# Short-distance scaling of the height-difference function of a resist edge

## Problem

A resist edge has a power spectral density (PSD) proportional to $[1+(2\pi f\xi)^2]^{-(H+1/2)}$, with correlation length $\xi$ and roughness exponent $0<H<1$. Find the mean squared difference between the edge positions at two points a distance $r$ apart, for $r\ll\xi$ and for $r\gg\xi$. Bound the error of each limiting form, and evaluate the results for a model ArF resist edge.

## Premises and conventions

**P1. The edge.** The coordinate $x$ runs along an infinitely long line. The displacement $h(x)$ of one edge from its mean straight position is a real, wide-sense stationary random function with zero mean and finite variance $\sigma^2=\langle h^2\rangle>0$. Angle brackets denote ensemble averages. The symbol $\sigma$ stands for one standard deviation of a single edge.

**P2. The two-point functions.** The autocovariance and the height-difference function are

$$C(r)=\langle h(x+r)\,h(x)\rangle,\qquad G(r)=\big\langle [h(x+r)-h(x)]^2\big\rangle .$$

By stationarity neither depends on $x$, and both are even in $r$, so we take $r\ge 0$. The function $G$ is a mean square and has the dimension of length squared.

**P3. The spectrum.** The PSD $S(f)$ is two-sided, and the spatial frequency $f$ counts cycles per unit length. By the Wiener–Khinchin theorem for a stationary process with an integrable spectral density,

$$C(r)=\int_{-\infty}^{\infty}S(f)\cos(2\pi f r)\,df,\qquad \sigma^2=\int_{-\infty}^{\infty}S(f)\,df. \tag{1}$$

The sine part of the Fourier integral vanishes because $S$ is even.

**P4. The model.** At all frequencies,

$$S(f)=\frac{S_0}{\left[1+(2\pi f\xi)^2\right]^{H+1/2}},\qquad \xi>0,\quad 0<H<1. \tag{2}$$

This equation defines $\xi$ and $H$. The constant $S_0$ is fixed by the variance. At large $|f|$ the spectrum falls as $|f|^{-2H-1}$, so it is integrable for $H>0$, as P3 requires.

Two standard integrals are used. They are Euler's integral and the Fourier transform of a Gaussian:

$$\int_0^\infty t^{a-1}e^{-pt}\,dt=\frac{\Gamma(a)}{p^{a}}\qquad(a>0,\ p>0), \tag{3}$$

$$\int_{-\infty}^{\infty}e^{-tu^2}\cos(2zu)\,du=\sqrt{\frac{\pi}{t}}\;e^{-z^2/t}\qquad(t>0,\ z\ \text{real}). \tag{4}$$

We also use the recurrence $\Gamma(1+a)=a\,\Gamma(a)$ and the inequality $0<1-e^{-y}<y$ for $y>0$. The sign $\sim$ means that the ratio of the two sides tends to 1 in the stated limit.

## Solution

### Step 1. Express the height difference through the spectrum

Expand the square in the definition of $G$:

$$G(r)=\langle h(x+r)^2\rangle+\langle h(x)^2\rangle-2\langle h(x+r)\,h(x)\rangle .$$

By P1 each of the first two terms equals $\sigma^2$, and by P2 the last average is $C(r)$. With Eq. (1),

$$G(r)=2\left[\sigma^2-C(r)\right]=2\int_{-\infty}^{\infty}S(f)\left[1-\cos(2\pi f r)\right]df. \tag{5}$$

Introduce the dimensionless frequency and separation

$$u=2\pi f\xi,\qquad z=\frac{r}{2\xi}.$$

Then $df=du/(2\pi\xi)$ and $2\pi f r=2zu$. Equations (1) and (2) give

$$C(r)=\frac{S_0}{2\pi\xi}\int_{-\infty}^{\infty}\frac{\cos(2zu)}{(1+u^2)^{H+1/2}}\,du. \tag{6}$$

### Step 2. Remove the oscillating factor

Apply Eq. (3) with $a=H+\tfrac12$ and $p=1+u^2$. This writes the spectrum as a superposition of Gaussians in $u$:

$$\frac{1}{(1+u^2)^{H+1/2}}=\frac{1}{\Gamma(H+\frac12)}\int_0^\infty t^{H-1/2}\,e^{-t}\,e^{-tu^2}\,dt .$$

Insert this in Eq. (6). The double integral converges absolutely, because $|\cos(2zu)|\le1$ and the spectrum is integrable. Fubini's theorem therefore allows the integral over $u$ to be done first. By Eq. (4) it supplies the factor $\sqrt{\pi}\,t^{-1/2}e^{-z^2/t}$, and so

$$C(r)=\frac{S_0}{2\sqrt{\pi}\,\xi\,\Gamma(H+\frac12)}\int_0^\infty t^{H-1}\,e^{-t-z^2/t}\,dt. \tag{7}$$

The integrand is now positive, which will allow bounds to be obtained by comparing integrands.

### Step 3. Normalise the spectrum

At $r=0$ the left side of Eq. (7) is $\sigma^2$, and the integral on the right is $\Gamma(H)$ by Eq. (3). Solving for $S_0$ gives

$$S_0=2\sqrt{\pi}\,\frac{\Gamma(H+\frac12)}{\Gamma(H)}\,\sigma^2\xi. \tag{8}$$

With this value Eq. (7) becomes

$$\frac{C(r)}{\sigma^2}=\frac{1}{\Gamma(H)}\int_0^\infty t^{H-1}\,e^{-t-z^2/t}\,dt. \tag{9}$$

Define the reduced height-difference function $g(z)=G(r)/(2\sigma^2)$. By Eq. (5) it equals $1-C/\sigma^2$. Write the 1 as the right side of Eq. (9) at $z=0$ and subtract under the integral sign:

$$g(z)=\frac{1}{\Gamma(H)}\int_0^\infty t^{H-1}\,e^{-t}\left(1-e^{-z^2/t}\right)dt. \tag{10}$$

For each $t$ the bracket vanishes at $z=0$, increases strictly with $z$ and stays below 1. Hence $G(0)=0$, the function $G$ increases strictly with $r$, and $G(r)<2\sigma^2$ at every finite separation.

### Step 4. An auxiliary integral

The following result is needed twice. For $0<a<1$,

$$\int_0^\infty v^{-a-1}\left(1-e^{-v}\right)dv=\frac{\Gamma(1-a)}{a}. \tag{11}$$

To prove it, integrate by parts, taking $-v^{-a}/a$ as the antiderivative of $v^{-a-1}$:

$$\int_0^\infty v^{-a-1}\left(1-e^{-v}\right)dv=\left[-\frac{v^{-a}}{a}\left(1-e^{-v}\right)\right]_0^\infty+\frac1a\int_0^\infty v^{-a}e^{-v}\,dv .$$

Near $v=0$ the boundary term behaves as $v^{1-a}$ and vanishes because $a<1$. At infinity it behaves as $v^{-a}$ and vanishes because $a>0$. The remaining integral is $\Gamma(1-a)$ by Eq. (3), which proves Eq. (11).

### Step 5. The short-distance limit

Replacing the bracket in Eq. (10) by its first Taylor term $z^2/t$ would produce the integral of $t^{H-2}e^{-t}$, which diverges at $t=0$ for $H<1$. We therefore rescale the integration variable before taking the limit.

For $z>0$ put $t=z^2/v$. Then $t^{H-1}\,|dt|=z^{2H}v^{-H-1}\,dv$, and Eq. (10) becomes

$$g(z)=z^{2H}J(z),\qquad J(z)=\frac{1}{\Gamma(H)}\int_0^\infty v^{-H-1}\left(1-e^{-v}\right)e^{-z^2/v}\,dv. \tag{12}$$

As $z$ decreases to zero, the factor $e^{-z^2/v}$ increases to 1 at every $v>0$, and the rest of the integrand is positive and independent of $z$. By the monotone convergence theorem the limit may be taken under the integral sign. Equation (11) with $a=H$ then gives

$$A\equiv\lim_{z\to0}J(z)=\frac{\Gamma(1-H)}{H\,\Gamma(H)}=\frac{\Gamma(1-H)}{\Gamma(1+H)}. \tag{13}$$

Both restrictions on $H$ in P4 have entered here, through the two boundary terms of Step 4. Restoring $G=2\sigma^2g$ and $z=r/(2\xi)$, we obtain

$$\boxed{\,G(r)\sim G_0(r)\equiv2\sigma^2\,\frac{\Gamma(1-H)}{\Gamma(1+H)}\left(\frac{r}{2\xi}\right)^{2H}\qquad(r/\xi\to0).\,} \tag{14}$$

The root-mean-square difference $\sqrt{G}$ thus scales as $r^H$ at short distances. The mean squared slope of a chord, $G(r)/r^2$, grows as $r^{2H-2}$ without bound when $r\to0$. The model edge is therefore continuous in the mean square, since $G\to0$, but has no mean-square derivative.

### Step 6. The error of the power law

The substitution $t=z^2/v$ together with Eq. (11) also shows that

$$Az^{2H}=\frac{1}{\Gamma(H)}\int_0^\infty t^{H-1}\left(1-e^{-z^2/t}\right)dt. \tag{15}$$

This is Eq. (10) without the factor $e^{-t}$. Subtracting Eq. (10) from it gives the remainder

$$D(z)\equiv Az^{2H}-g(z)=\frac{1}{\Gamma(H)}\int_0^\infty t^{H-1}\left(1-e^{-t}\right)\left(1-e^{-z^2/t}\right)dt. \tag{16}$$

The integrand is positive, so $D>0$ for $z>0$. For an upper bound, use $1-e^{-z^2/t}<z^2/t$ and then Eq. (11) with $a=1-H$:

$$D(z)<\frac{z^2}{\Gamma(H)}\int_0^\infty t^{H-2}\left(1-e^{-t}\right)dt=\frac{z^2}{\Gamma(H)}\,\frac{\Gamma(H)}{1-H}=\frac{z^2}{1-H}.$$

Consequently, for every $r>0$,

$$G_1(r)<G(r)<G_0(r),\qquad G_1(r)\equiv G_0(r)-\frac{2\sigma^2}{1-H}\left(\frac{r}{2\xi}\right)^2. \tag{17}$$

The bound on $D$ is also its leading behaviour. As $z\to0$, the quotient $(1-e^{-z^2/t})/z^2$ tends to $1/t$ while staying below $1/t$. The dominated convergence theorem, applied to Eq. (16) divided by $z^2$, gives $D(z)\sim z^2/(1-H)$. Thus $G_1$ is both a lower bound and the two-term short-distance expansion of $G$.

Define the fractional deficit of $G$ below the power law by $\delta=1-G/G_0=D/(Az^{2H})$. Since $(1-H)\,\Gamma(1-H)=\Gamma(2-H)$, the bound reads

$$0<\delta(r)<B\left(\frac{r}{2\xi}\right)^{2-2H},\qquad B=\frac{\Gamma(1+H)}{\Gamma(2-H)}, \tag{18}$$

and the ratio of $\delta$ to its upper bound tends to 1 as $r\to0$.

This gives the condition $r\ll\xi$ a quantitative meaning. For a chosen tolerance $\varepsilon$, the deficit is smaller than $\varepsilon$ whenever

$$r\le r_\varepsilon=2\xi\left(\frac{\varepsilon}{B}\right)^{1/(2-2H)}. \tag{19}$$

The correction is governed by the power $2-2H$ of $r/(2\xi)$. The closer $H$ is to 1, the smaller this power is, and the more slowly the deficit vanishes as $r\to0$.

### Step 7. The long-distance limit

By Eq. (5), the distance of $G$ from $2\sigma^2$ is $2C(r)$, so it suffices to bound Eq. (9). The inequality of the arithmetic and geometric means gives $t/2+z^2/t\ge\sqrt2\,z$. Hence

$$t+\frac{z^2}{t}\ge\frac t2+\sqrt2\,z .$$

Insert this in Eq. (9) and apply Eq. (3) with $a=H$ and $p=\tfrac12$:

$$0<1-\frac{G(r)}{2\sigma^2}\le\frac{e^{-\sqrt2\,z}}{\Gamma(H)}\int_0^\infty t^{H-1}e^{-t/2}\,dt=2^H\exp\left(-\frac{r}{\sqrt2\,\xi}\right). \tag{20}$$

The right side tends to zero with increasing $r$, and therefore

$$\boxed{\,G(r)\to2\sigma^2\qquad(r/\xi\to\infty).\,} \tag{21}$$

In this limit the two displacements become uncorrelated, and the variance of their difference is the sum of their two variances.

The power law of Eq. (14) reaches the plateau value where $Az^{2H}=1$. This defines the crossover length

$$r_\times=2\xi\left[\frac{\Gamma(1+H)}{\Gamma(1-H)}\right]^{1/(2H)}. \tag{22}$$

By Steps 3 and 6, $G$ lies below both limiting forms at every $r>0$. The power law is the tighter upper bound for $r<r_\times$, and the plateau is the tighter one for $r>r_\times$.

### Step 8. The closed form and the local exponent

The modified Bessel function of the second kind has, for $y>0$, the integral representation

$$K_\nu(y)=\frac12\int_{-\infty}^{\infty}e^{\nu\theta-y\cosh\theta}\,d\theta ,$$

which is even in $\nu$. The substitution $t=ze^{\theta}$ turns $t+z^2/t$ into $2z\cosh\theta$ and $t^{\nu-1}dt$ into $z^\nu e^{\nu\theta}d\theta$. It follows that

$$\int_0^\infty t^{\nu-1}e^{-t-z^2/t}\,dt=2z^\nu K_\nu(2z). \tag{23}$$

With $\nu=H$, Eqs. (5) and (9) give the height-difference function at any separation $r>0$:

$$G(r)=2\sigma^2\left[1-\frac{2}{\Gamma(H)}\left(\frac{r}{2\xi}\right)^{H}K_H\!\left(\frac r\xi\right)\right]. \tag{24}$$

Define the local exponent as half the slope of $G$ on doubly logarithmic axes:

$$H_{\rm loc}(r)=\frac12\,\frac{d\ln G}{d\ln r}=\frac{z\,g'(z)}{2g(z)} .$$

For $z>0$, Eq. (10) may be differentiated under the integral sign, because the differentiated integrand decays exponentially at both ends, uniformly for $z$ in any closed, bounded interval of positive values. Using Eq. (23) with $\nu=H-1$,

$$\frac{z\,g'(z)}{2}=\frac{z^2}{\Gamma(H)}\int_0^\infty t^{H-2}e^{-t-z^2/t}\,dt=\frac{2z^{1+H}K_{1-H}(2z)}{\Gamma(H)},$$

so that

$$H_{\rm loc}=\frac{2z^{1+H}K_{1-H}(2z)}{\Gamma(H)\,g(z)}. \tag{25}$$

Two properties follow. First, Eq. (12) gives $H_{\rm loc}=H+zJ'/(2J)$, and $J'<0$ because the factor $e^{-z^2/v}$ decreases with $z$. Hence $H_{\rm loc}<H$ at every $r>0$. Second, the substitution $t=z^2/v$ in the integral for $zg'/2$ gives

$$\frac{z\,g'(z)}{2}=\frac{z^{2H}}{\Gamma(H)}\int_0^\infty v^{-H}e^{-v-z^2/v}\,dv\sim\frac{\Gamma(1-H)}{\Gamma(H)}\,z^{2H}=HAz^{2H}$$

as $z\to0$, again by monotone convergence. Dividing by $g\sim Az^{2H}$ shows that $H_{\rm loc}\to H$.

The logarithmic slope between two separations is the average of $2H_{\rm loc}$ over $\ln r$ between them. An exponent read from such a slope of the model function $G$ is therefore smaller than the $H$ of the spectrum.

## Checks on the result

**The case $H=\tfrac12$.** Equation (8) gives $S_0=2\sigma^2\xi$, and the spectrum is a Lorentzian. Direct integration shows that it belongs to an exponential autocovariance:

$$\int_{-\infty}^{\infty}\sigma^2e^{-|r|/\xi}\,e^{-2\pi i f r}\,dr=2\sigma^2\,\mathrm{Re}\,\frac{1}{1/\xi+2\pi i f}=\frac{2\sigma^2\xi}{1+(2\pi f\xi)^2}.$$

Equation (5) then yields

$$G(r)=2\sigma^2\left(1-e^{-r/\xi}\right)=2\sigma^2\left(\frac r\xi-\frac{r^2}{2\xi^2}+\dots\right).$$

From the general formulas, $A=\Gamma(\tfrac12)/\Gamma(\tfrac32)=2$, so $Az=r/\xi$, and $z^2/(1-H)=r^2/(2\xi^2)$. Both terms agree with Eq. (17), and the plateau agrees with Eq. (21).

**The high-frequency tail.** Replace $S(f)$ in the integral of Eq. (5) by its tail $S_0\,|2\pi f\xi|^{-2H-1}$, with $S_0$ unchanged. The integral still converges at $f=0$, because the factor $1-\cos(2\pi fr)$ makes the integrand behave as $|f|^{1-2H}$ and $H<1$. Now repeat Step 2 with $p=u^2$ in place of $p=1+u^2$. The integrand is non-negative, so the order of integration may be exchanged, and the one change in Eq. (10) is that the factor $e^{-t}$ is absent. The outcome is Eq. (15).

The power law $G_0$ is thus the height-difference function of the tail of the spectrum. By Eq. (8) the amplitude of that tail is proportional to $\sigma^2/\xi^{2H}$, the same combination that appears in Eq. (14). Two edges with equal $H$ and equal $\sigma/\xi^H$ have the same leading short-distance behaviour, even when their plateaus differ.

## Numerical illustration

Consider a model ArF resist edge that satisfies P1 to P4, with the assumed parameters $\xi$ = 30 nm, $H$ = 0.7 and $\sigma$ = 1.5 nm. All values below are those of this model.

**Constants.** The gamma functions are $\Gamma(1-H)$ = 2.992 and $\Gamma(1+H)$ = 0.9086. Equations (13) and (18) give $A$ = 3.292 and $B$ = 1.012. The zero-frequency PSD of Eq. (8) is $S_0$ = 169 nm³.

**Limiting forms.** At short distances Eq. (14) becomes

$$G_0(r)=G_0(1\ \text{nm})\left(\frac{r}{1\ \text{nm}}\right)^{2H},$$

with $G_0(1\ \text{nm})$ = 0.0480 nm² and $2H$ = 1.4. The plateau is $2\sigma^2$ = 4.50 nm², which corresponds to a root-mean-square difference of 2.12 nm. By Eq. (22) the two limiting forms cross at $r_\times$ = 25.6 nm, where $G$ itself has reached the fraction 0.460 of the plateau.

Step 7 showed that $G$ lies below both limiting forms at every $r>0$, as the doubly logarithmic plot of Eq. (24) illustrates for $\xi$ = 30 nm, $H$ = 0.7 and $\sigma$ = 1.5 nm. The curve approaches the straight line $G_0$, of slope $2H$, only slowly as $r$ decreases, and it levels off at $2\sigma^2$ beyond a few correlation lengths. Its fractional deficit below the tighter of the two bounds is largest at $r_\times$ = 25.6 nm, where they cross.

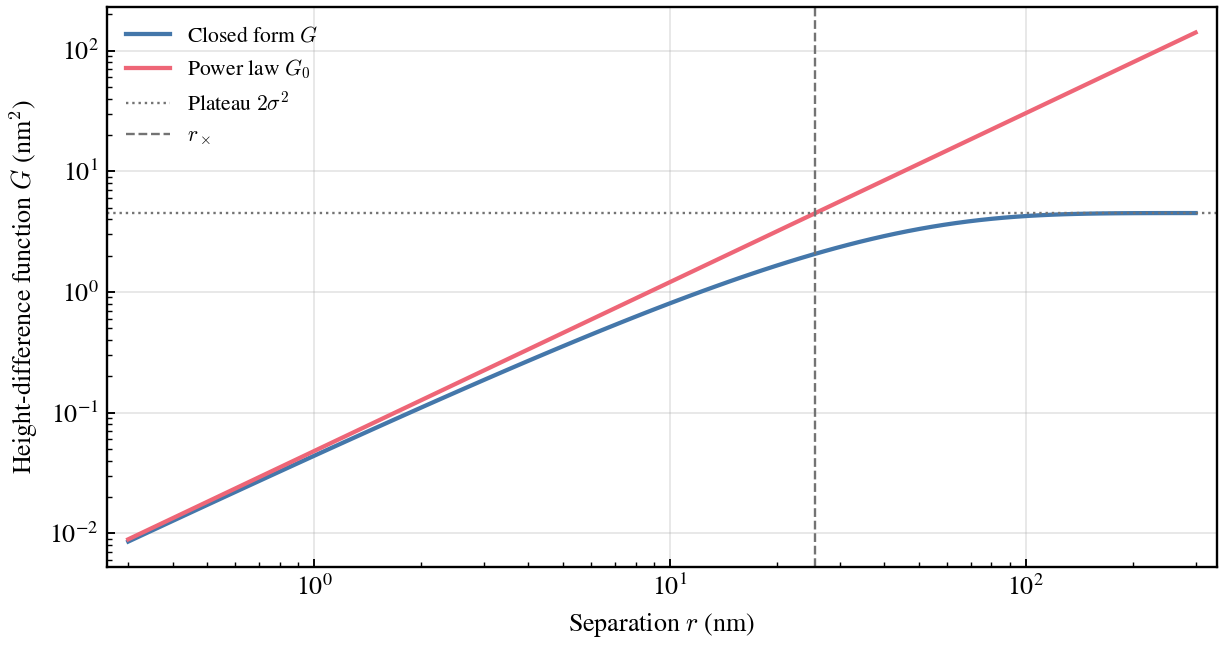

**Values at finite separation.** The table lists the lower bound $G_1$ of Eq. (17), the closed form $G$ of Eq. (24), the power law $G_0$ of Eq. (14), the deficit $\delta=1-G/G_0$ and the local exponent of Eq. (25).

| $r$ (nm) | $G_1$ (nm²) | $G$ (nm²) | $G_0$ (nm²) | $\delta$ | $H_{\rm loc}$ |
|---|---|---|---|---|---|
| 1 | 0.04384 | 0.04385 | 0.04801 | 0.0866 | 0.672 |
| 3 | 0.1860 | 0.1863 | 0.2235 | 0.166 | 0.641 |
| 10 | 0.7892 | 0.8046 | 1.206 | 0.333 | 0.562 |
| 30 | 1.864 | 2.355 | 5.614 | 0.581 | 0.394 |

Every row satisfies $G_1<G<G_0$ and $H_{\rm loc}<H$. In the last row $r$ exceeds $r_\times$, and the power law lies above the plateau.

**Approach to the plateau.** At $r$ = 150 nm, Eq. (24) gives $G$ = 4.45 nm². This is below the plateau by the fraction 0.0113, within the bound 0.0473 of Eq. (20).

**Approach to the power law.** The deficit vanishes with the exponent $2-2H$ = 0.6. For a tolerance $\varepsilon$ = 0.1, Eq. (19) gives $r_\varepsilon$ = 1.27 nm. At $r$ = 3 nm, one tenth of the correlation length, $G$ lies 16.6 % below the leading power law, whereas the two-term form $G_1$ differs from $G$ by 0.16 %.